\noindent\textbf{Lecturer.} Silane, dilute in hydrogen at $T=900$~K and $p=100$~Pa, decomposes by $\mathrm{SiH_4\to SiH_2+H_2}$. Predict how its first-order rate constant responds when, one at a time, we double the pressure, switch the carrier to nitrogen, double the frequency factor, add an oscillator, or heat by $20$~K at fixed pressure.

\medskip\noindent\textbf{Student.} Add an oscillator? Silane has nine vibrations, and that's that.

\medskip\noindent\textbf{Lecturer.} Our results belong to a model. We assume an effective number $s=6$ of classical harmonic oscillators sharing the energy $E$ at random, a threshold $E_0=2.4$~eV and a frequency factor $\nu=1.0 \times 10^{15}$~s$^{-1}$. With $x=E/k_BT$ and $b=E_0/k_BT=30.9$, the thermal distribution and the Rice--Ramsperger--Kassel rate are
\begin{equation}
P_s(x)=\frac{x^{s-1}e^{-x}}{(s-1)!},\qquad
k_s(x)=\nu\left(1-\frac{b}{x}\right)^{s-1}\quad(x>b),
\end{equation}
with $k_s=0$ below threshold. The gas is ideal, and its molecules are hard spheres with an assumed collision diameter $d=0.35$~nm for either carrier. The collision frequency is
\begin{equation}
\omega=\frac{Zp}{k_BT},\qquad Z=\pi d^2\sqrt{\frac{8k_BT}{\pi\mu}},
\end{equation}
where $\mu$ is the reduced mass of silane ($32$~amu) with hydrogen ($2$~amu) or nitrogen ($28$~amu). We assume strong collisions, each redrawing $x$ from $P_s$, and no reverse reaction. Among $N$ molecules, let the activated population $N(x)$ be small and steady, so that $\omega P_sN=(\omega+k_s)N(x)$. Integrating $k_sN(x)/N$ gives
\begin{equation}\label{eq:rrk-uni}
k_{\rm uni}=\int_b^\infty\frac{\omega k_s}{\omega+k_s}\,P_s\,dx .
\end{equation}

\medskip\noindent\textbf{Student.} That looks nothing like an Arrhenius law.

\medskip\noindent\textbf{Lecturer.} As $\omega\to\infty$ the fraction becomes $k_s$, and
\begin{equation}
k_\infty=\nu\int_b^\infty\frac{(x-b)^{s-1}e^{-x}}{(s-1)!}\,dx=\nu e^{-b}.
\end{equation}
As $\omega\to0$ the fraction approaches $\omega$, so $k_{\rm uni}\simeq\omega Q$, with $Q$ the thermal probability of exceeding threshold. Repeated integration by parts gives $Q$ and the second-order constant $k_0$:
\begin{equation}
Q=e^{-b}\sum_{j=0}^{s-1}\frac{b^j}{j!},\qquad
k_0=ZQ\simeq Z\,\frac{b^{s-1}e^{-b}}{(s-1)!}.
\end{equation}
The last expression is Hinshelwood's form.

\medskip\noindent\textbf{Student.} You dropped terms just because $b$ is large?

\medskip\noindent\textbf{Lecturer.} The condition is $b\gg s-1$, since each term is at most $(s-1)/b$ times the next. Here the sum is $1.18$ times its last term. Our starting point, from Eq.~(\ref{eq:rrk-uni}), is $k_{\rm uni}=0.0505$~s$^{-1}$, which is $0.00139$ of $k_\infty$ and $0.503$ of $\omega Q$.

\medskip\noindent\textbf{Student.} Still, a unimolecular reaction shouldn't care about pressure.

\medskip\noindent\textbf{Lecturer.} Collisions replace the activated molecules that react. Let $\langle\cdots\rangle$ denote an average weighted by the integrand of Eq.~(\ref{eq:rrk-uni}). Differentiation gives
\begin{equation}
n\equiv\frac{\partial\ln k_{\rm uni}}{\partial\ln\omega}
=\left\langle\frac{k_s}{\omega+k_s}\right\rangle,\qquad
\frac{\partial\ln k_{\rm uni}}{\partial\ln\nu}=1-n .
\end{equation}
Hence $0<n<1$, and here $n=0.865$. Doubling the pressure should raise the rate constant by about $2^n=1.82$.

\medskip\noindent\textbf{Student.} Nitrogen is heavier and hits harder. That should raise it too.

\medskip\noindent\textbf{Lecturer.} A strong collision already thermalises completely, so the mass acts through $Z\propto\mu^{-1/2}$. Nitrogen multiplies $\omega$ by $0.355$. Raising that to the power $n$ predicts a fall, by the factor $0.408$.

\medskip\noindent\textbf{Student.} At least doubling $\nu$ doubles the rate.

\medskip\noindent\textbf{Lecturer.} It doubles $k_\infty$, but $k_0$ contains no $\nu$: a molecule that would have reacted before its next collision gains nothing. Expect a rise by $2^{1-n}=1.10$.

\medskip\noindent\textbf{Student.} An extra oscillator dilutes the energy and lowers $k_s$ at each $x>b$. Surely the reaction slows.

\medskip\noindent\textbf{Lecturer.} It also puts more molecules above threshold. In $k_\infty$ the two effects cancel, while Hinshelwood's form gains the factor $b/s=5.16$. For the sign in between, let $u$ be the reduced energy of the original $s$ oscillators when all $s+1$ hold $x$. Its probability density is $P_s(u)P_1(x-u)/P_{s+1}(x)=su^{s-1}/x^s$, and
\begin{equation}
\int_b^x k_s(u)\,\frac{su^{s-1}}{x^s}\,du
=\nu\left(1-\frac bx\right)^s=k_{s+1}(x).
\end{equation}
The new rate is thus an average of old rates, and over the whole ensemble $u$ still follows $P_s$. Since $\omega k/(\omega+k)$ is strictly concave in $k$, Jensen's inequality makes $k_{\rm uni}$ rise at any finite pressure.

\medskip\noindent\textbf{Student.} And heating simply follows $e^{-b}$?

\medskip\noindent\textbf{Lecturer.} At high pressure it does, with logarithmic slope $b$. In general, the normalised distribution in $E$ has logarithmic temperature derivative $x-s$, and $\omega\propto T^{-1/2}$ at fixed pressure. Therefore
\begin{equation}
\left(\frac{\partial\ln k_{\rm uni}}{\partial\ln T}\right)_p
=\langle x\rangle-s-\frac n2>b-s-\frac12 ,
\end{equation}
which is positive here. Hinshelwood's form makes $k_{\rm uni}$ proportional to $T^{1/2-s}e^{-b}$, with slope $b-s+\tfrac12=25.4$. Raising the temperature ratio to this power predicts a factor $1.75$.

\medskip\noindent\textbf{Student.} Those are local slopes and limits. I want the full integral.

\medskip\noindent\textbf{Lecturer.} Each entry is the new first-order rate constant divided by the old one.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & High pressure & Hinshelwood & Predicted & Eq.~(\ref{eq:rrk-uni})\\
\hline
$p\to2p$ & $1$ & $2$ & $1.82$ & $1.81$\\
$\mathrm{H_2\to N_2}$ & $1$ & $0.355$ & $0.408$ & $0.403$\\
$\nu\to2\nu$ & $2$ & $1$ & $1.10$ & $1.09$\\
$s\to s+1$ & $1$ & $5.16$ & $5.16$ & $3.15$\\
Heating by $20$ K & $1.96$ & $1.74$ & $1.75$ & $1.78$\\
\hline
\end{tabular}
\end{center}

\noindent\textbf{Student.} All five signs hold, and four sizes agree within 3 percent. But you overestimated the extra oscillator.

\medskip\noindent\textbf{Lecturer.} That is where your dilution acts. The ratio $k_{\rm uni}/\omega Q$ is the fraction of freshly activated molecules that react before their next collision, and Hinshelwood's form sets it to one. The extra oscillator lowers it from $0.503$ to $0.296$. At unchanged pressure, the model with more oscillators reacts faster and lies further from its low-pressure limit.

Both curves of $k_{\rm uni}$ against pressure bend away from their own low-pressure lines $\omega Q$ and climb towards the same ceiling $k_\infty=36.4$~s$^{-1}$. They show the full integral for $s=6$ and for one oscillator more, in hydrogen at $T=900$~K with $E_0$ and $\nu$ unchanged. The extra oscillator raises the rate constant at every pressure plotted, by the factor $3.15$ at our starting point of $100$~Pa, but its advantage fades as the pressure rises.

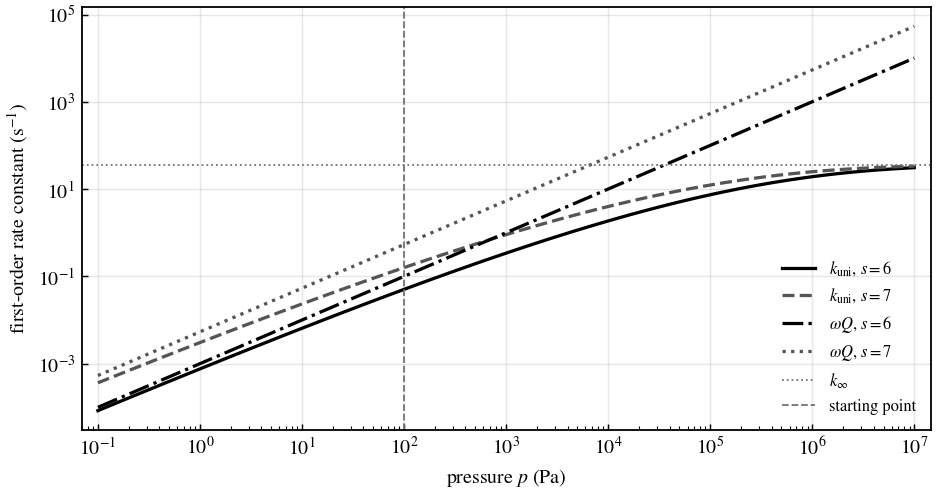

